\section*{Sheet resistance of a silicide film with agglomeration holes}

\subsection*{Question}

A uniform silicide film contains sparse circular holes that cover a fraction $f$ of its area. The intact film has sheet resistance $R_0$.

\begin{enumerate}
\item[(a)] Find the potential around a single hole and the mean field across it. (4 marks)
\item[(b)] Express the sheet resistance $R_s$ of the perforated film through the mean fields in film and holes. (4 marks)
\item[(c)] Derive the two-dimensional Maxwell estimate of $R_s/R_0$. (3 marks)
\item[(d)] Find a lower and an upper bound on $R_s/R_0$ for separated holes, and compare them with the estimate. (7 marks)
\item[(e)] Derive the dilute limit. (2 marks)
\item[(f)] Show that the estimate does not describe the loss of percolation. (2 marks)
\item[(g)] Evaluate the results for a model of a Pt-alloyed NiSi film. (3 marks)
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The film is ohmic and uniform outside the holes, and the current is steady and flows in the plane. With $G_0=1/R_0$, the current per unit width is $\mathbf K=G_0\mathbf E$, where $\mathbf E=-\nabla\phi$.
\item The holes are circular, pass through the full film thickness and are insulating. No current enters the substrate. Hole $i$ has radius $a_i$.
\item The sample is the rectangle $0<x<L$, $0<y<W$ of area $A=LW$. The electrode at $x=0$ has potential $V$, the one at $x=L$ has potential $0$, and the other two edges are insulating. If the total current is $I$, the sheet resistance is defined by $R_s=(W/L)(V/I)$.
\item The hole fraction $f$ is the fraction of the rectangle's area that is covered by holes. For non-overlapping holes inside the rectangle, $f=\sum_i\pi a_i^2/A$.
\item For parts (d) and (e), each hole lies at the centre of a private disc of radius $b_i=a_i/\sqrt{s}$, with one value $0<s<1$ for all holes. The private discs lie inside the rectangle and do not overlap. Apart from this condition the holes are placed at random.
\end{enumerate}

The private discs cover the fraction $\sum_i\pi b_i^2/A=f/s$ of the rectangle. This fraction cannot exceed 1, so
\begin{equation}
f\le s .
\label{eq:fs}
\end{equation}

\subsection*{(a) A single hole}

Charge conservation, $\nabla\cdot\mathbf K=0$, gives $\nabla^2\phi=0$ in the film. No current crosses the rim, so $\partial\phi/\partial r=0$ at $r=a$. Far from the hole the field is uniform, $\mathbf E\to E_0\hat{\mathbf x}$. In polar coordinates about the centre of the hole, with $\theta$ measured from the $x$ axis, the far potential is $-E_0r\cos\theta$ up to a constant. The harmonic functions with this angular dependence are $r\cos\theta$ and $r^{-1}\cos\theta$, so we try
\begin{equation}
\phi=-E_0\left(r+\frac{B}{r}\right)\cos\theta .
\end{equation}
The rim condition is $1-B/a^2=0$. Hence $B=a^2$ and
\begin{equation}
\phi=-E_0\left(r+\frac{a^2}{r}\right)\cos\theta .
\label{eq:single}
\end{equation}

This solution is unique up to a constant. The difference of two solutions is harmonic, and its gradient vanishes at infinity. It therefore consists of a constant, a logarithm and terms $r^{-m}\cos m\theta$ and $r^{-m}\sin m\theta$ with $m\ge1$. The logarithm would carry a net current out of the hole and is excluded. The rim condition then makes the coefficient of every remaining term with $m\ge1$ zero.

Inside the hole, $\phi$ is continued in any smooth way that matches its rim values. By the divergence theorem, the mean of $E_x$ over the hole depends on the rim values alone:
\begin{equation}
E_h=-\frac{1}{\pi a^2}\int_0^{2\pi}\phi(a,\theta)\cos\theta\,a\,d\theta
=\frac{2E_0}{\pi}\int_0^{2\pi}\cos^2\theta\,d\theta=2E_0 .
\label{eq:two}
\end{equation}
The mean field across an isolated hole is twice the applied field, whatever its radius.

\subsection*{(b) Mean fields in the perforated film}

Let $\langle\cdot\rangle$ denote an average over the whole rectangle, holes included. Since $\phi$ is continuous across the rims,
\begin{equation}
\langle E_x\rangle=\frac1A\int_0^W\left[\phi(0,y)-\phi(L,y)\right]dy=\frac{VW}{LW}=\frac VL .
\end{equation}
Set $\mathbf K=0$ in the holes. No current crosses a rim or an insulating edge, so the same current $I$ passes every section $x=\text{const}$. Therefore
\begin{equation}
\langle K_x\rangle=\frac1A\int_0^L I\,dx=\frac IW .
\end{equation}
The definition of $R_s$ becomes $R_s=\langle E_x\rangle/\langle K_x\rangle$.

Let $E_f$ be the mean of $E_x$ over the film area that remains, and $E_h$ its mean over the total hole area. Then
\begin{equation}
\langle E_x\rangle=(1-f)E_f+fE_h,\qquad
\langle K_x\rangle=(1-f)G_0E_f .
\end{equation}
Division gives
\begin{equation}
\frac{R_s}{R_0}=1+\frac{f}{1-f}\,\frac{E_h}{E_f}.
\label{eq:identity}
\end{equation}
This step uses premises 1 to 4 and no approximation. The arrangement of the holes enters through the ratio $E_h/E_f$.

\subsection*{(c) The Maxwell estimate}

The estimate needs one further premise, the closure: each hole responds as an isolated hole would in a uniform field equal to the mean film field $E_f$. The closure assigns the same applied field to all holes. Equation~\eqref{eq:two} with $E_0=E_f$ then gives $E_h=2E_f$ for every radius. Insertion in \eqref{eq:identity} yields
\begin{equation}
\boxed{\;\frac{R_s}{R_0}\simeq1+\frac{2f}{1-f}=\frac{1+f}{1-f}\;}
\label{eq:maxwell}
\end{equation}
The hole radii have dropped out, so under the closure holes of different sizes contribute through their total area.

\subsection*{(d) Bounds without the closure}

The closure is now dropped and premise 5 is used instead. Two minimum principles for the dissipated power bound $R_s$ from both sides.

\paragraph{Lower bound on $R_s$.} Let $\phi^*$ be the true potential and $\phi=\phi^*+\eta$ a continuous trial potential with the same electrode values, so $\eta=0$ on the electrodes. The cross term in the power is
\begin{equation}
2G_0\int\nabla\phi^*\cdot\nabla\eta\,dA
=2G_0\oint\eta\,\frac{\partial\phi^*}{\partial n}\,dl=0 ,
\end{equation}
where the integrals run over the film and its complete boundary. The boundary integral vanishes because $\eta=0$ on the electrodes and $\partial\phi^*/\partial n=0$ on rims and insulating edges. The remaining term $G_0\int|\nabla\eta|^2dA$ is not negative, so the trial power is at least the true power
\begin{equation}
VI=\frac{V^2W}{R_sL}=\frac{AE_0^2}{R_s},\qquad E_0=\frac VL .
\end{equation}

Outside the private discs, take the uniform-field potential $V-E_0x$. Inside a disc centred at $x_i$, take
\begin{equation}
\phi=V-E_0x_i-\frac{E_0}{1+s}\left(r+\frac{a_i^2}{r}\right)\cos\theta .
\end{equation}
At $r=b_i$ the bracket equals $b_i(1+s)$, so the two forms match. The inner form is harmonic and satisfies the rim condition. The power in the annulus $a_i<r<b_i$ therefore reduces to an integral over its outer circle:
\begin{equation}
P_i=G_0\oint\phi\,\frac{\partial\phi}{\partial r}\,dl
=\pi b_i^2G_0E_0^2\,\frac{1-s}{1+s}.
\label{eq:pd}
\end{equation}
The constant part of $\phi$ does not contribute, because no net current crosses the circle. The region outside the discs has area $A(1-f/s)$ and power density $G_0E_0^2$. The total trial power is
\begin{equation}
AG_0E_0^2\left[1-\frac fs\left(1-\frac{1-s}{1+s}\right)\right]
=AG_0E_0^2\left[1-\frac{2f}{1+s}\right].
\end{equation}
Comparison with the true power gives
\begin{equation}
\frac{R_0}{R_s}\le1-\frac{2f}{1+s}.
\label{eq:lower}
\end{equation}

\paragraph{Upper bound on $R_s$.} Let $\mathbf K^*$ be the true current and $\mathbf K=\mathbf K^*+\mathbf k$ a trial current that conserves charge, crosses no rim or insulating edge and carries the same total current $I$. The cross term in the power is
\begin{equation}
2R_0\int\mathbf K^*\cdot\mathbf k\,dA
=-2\int\nabla\phi^*\cdot\mathbf k\,dA
=-2\oint\phi^*\,\mathbf k\cdot\hat{\mathbf n}\,dl=0 .
\end{equation}
It vanishes because $\phi^*$ is constant on each electrode and $\mathbf k$ carries no net current through either. The trial power is thus at least the true power $I^2R_sL/W=AK_0^2R_s$, where $K_0=I/W$.

Outside the discs, take the uniform current $K_0\hat{\mathbf x}$. Inside each disc, take $\mathbf K=-G_0\nabla\psi$ with
\begin{equation}
\psi=-\frac{K_0}{G_0(1-s)}\left(r+\frac{a_i^2}{r}\right)\cos\theta .
\end{equation}
At $r=b_i$ its radial component is $K_0\cos\theta$, which equals that of the uniform current, so charge is conserved across the circle. The power in the annulus is
\begin{equation}
Q_i=G_0\oint\psi\,\frac{\partial\psi}{\partial r}\,dl
=\pi b_i^2R_0K_0^2\,\frac{1+s}{1-s}.
\label{eq:pn}
\end{equation}
Adding the region outside the discs gives the total trial power
\begin{equation}
AR_0K_0^2\left[1+\frac fs\left(\frac{1+s}{1-s}-1\right)\right]
=AR_0K_0^2\left[1+\frac{2f}{1-s}\right].
\end{equation}
With \eqref{eq:lower}, the result is
\begin{equation}
\left(1-\frac{2f}{1+s}\right)^{-1}\le\frac{R_s}{R_0}\le1+\frac{2f}{1-s}.
\label{eq:bracket}
\end{equation}
The inverse on the left is positive, since $f\le s<1$ gives $2f/(1+s)<1$.

\paragraph{Comparison with the estimate.} The upper bound exceeds the Maxwell value by
\begin{equation}
\frac{2f}{1-s}-\frac{2f}{1-f}=\frac{2f(s-f)}{(1-s)(1-f)}\ge0 ,
\end{equation}
where the sign follows from \eqref{eq:fs}. For the other side, compare the values of $R_0/R_s$:
\begin{equation}
\left(1-\frac{2f}{1+s}\right)-\frac{1-f}{1+f}
=\frac{2f(s-f)}{(1+s)(1+f)}\ge0 .
\end{equation}
The Maxwell value therefore lies between the two bounds for every arrangement allowed by premise 5. The width of the interval limits the error of the closure.

The comparison of the Maxwell estimate \eqref{eq:maxwell} with the bounds \eqref{eq:bracket} is plotted against the hole fraction $f$ for fixed $s=1/2$, over the range $0\le f\le s$ allowed by \eqref{eq:fs}. The estimate runs between the two bounds, and all three curves meet at $f=0$ and again at $f=s$.

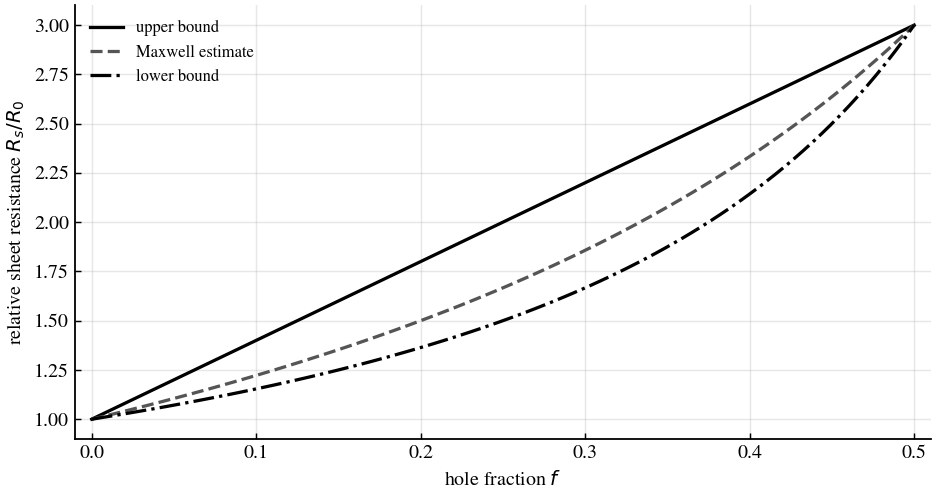

\subsection*{(e) The dilute limit}

Write $u=2f/(1+s)$. Since $(1-u)^{-1}-1\ge u$, the bounds \eqref{eq:bracket} imply
\begin{equation}
\frac{2}{1+s}\le\frac{R_s/R_0-1}{f}\le\frac{2}{1-s}.
\end{equation}
Let the private discs become large compared with their holes, $s\to0$. By \eqref{eq:fs}, $f\to0$ as well, and both outer terms tend to 2. Hence
\begin{equation}
\boxed{\;\frac{R_s}{R_0}=1+2f+o(f)\;}
\end{equation}
The coefficient 2 follows without the closure. The Maxwell estimate has the expansion $1+2f+2f^2+\dots$ and shares this first-order term.

\subsection*{(f) Loss of percolation}

Premise 5 is now dropped. Place $N$ equal holes of radius $a$ in one straight row across the film, with centres at $y=d/2,\,3d/2,\dots,W-d/2$, where $W=Nd$ and $d<2a$. Neighbouring holes overlap and the end holes cut the edges. The row separates the electrodes, so $I=0$ and $R_s$ is infinite. The area removed is less than $N\pi a^2$, so
\begin{equation}
f<\frac{N\pi a^2}{LW}=\frac{\pi a^2}{dL}.
\end{equation}
For fixed $a$ and $d$ this tends to zero as $L\to\infty$, and \eqref{eq:maxwell} then tends to 1 while the true resistance is infinite. The estimate depends on $f$ alone and diverges at $f=1$. It contains no information on whether the remaining film is connected, and so it cannot locate the loss of percolation.

\subsection*{(g) Illustration: model of a Pt-alloyed NiSi film}

The model film represents Pt-alloyed NiSi with sparse agglomeration holes and satisfies premises 1 to 5. Its intact sheet resistance is assumed to be $R_0=$ 10 $\Omega$ per square. A square of side 5000 nm contains 150 holes of radius 50 nm. Their centres are at least 300 nm apart and at least half that distance from the boundary of the square.

The hole fraction is the total hole area divided by the area of the square, $f=$ 0.0471. Private discs with a radius of half the minimum centre distance do not overlap. Their radius is 150 nm, which gives $s=a^2/b^2=$ 0.111.

The Maxwell estimate \eqref{eq:maxwell} gives
\begin{equation}
\frac{R_s}{R_0}\simeq\frac{1+f}{1-f}=1.099,
\end{equation}
and hence $R_s\simeq$ 10.99 $\Omega$ per square. The first-order expression $1+2f$ gives 10.94 $\Omega$ per square. The bounds \eqref{eq:bracket} confine the sheet resistance of this model film to the interval from 10.93 to 11.06 $\Omega$ per square, and the Maxwell value lies inside it.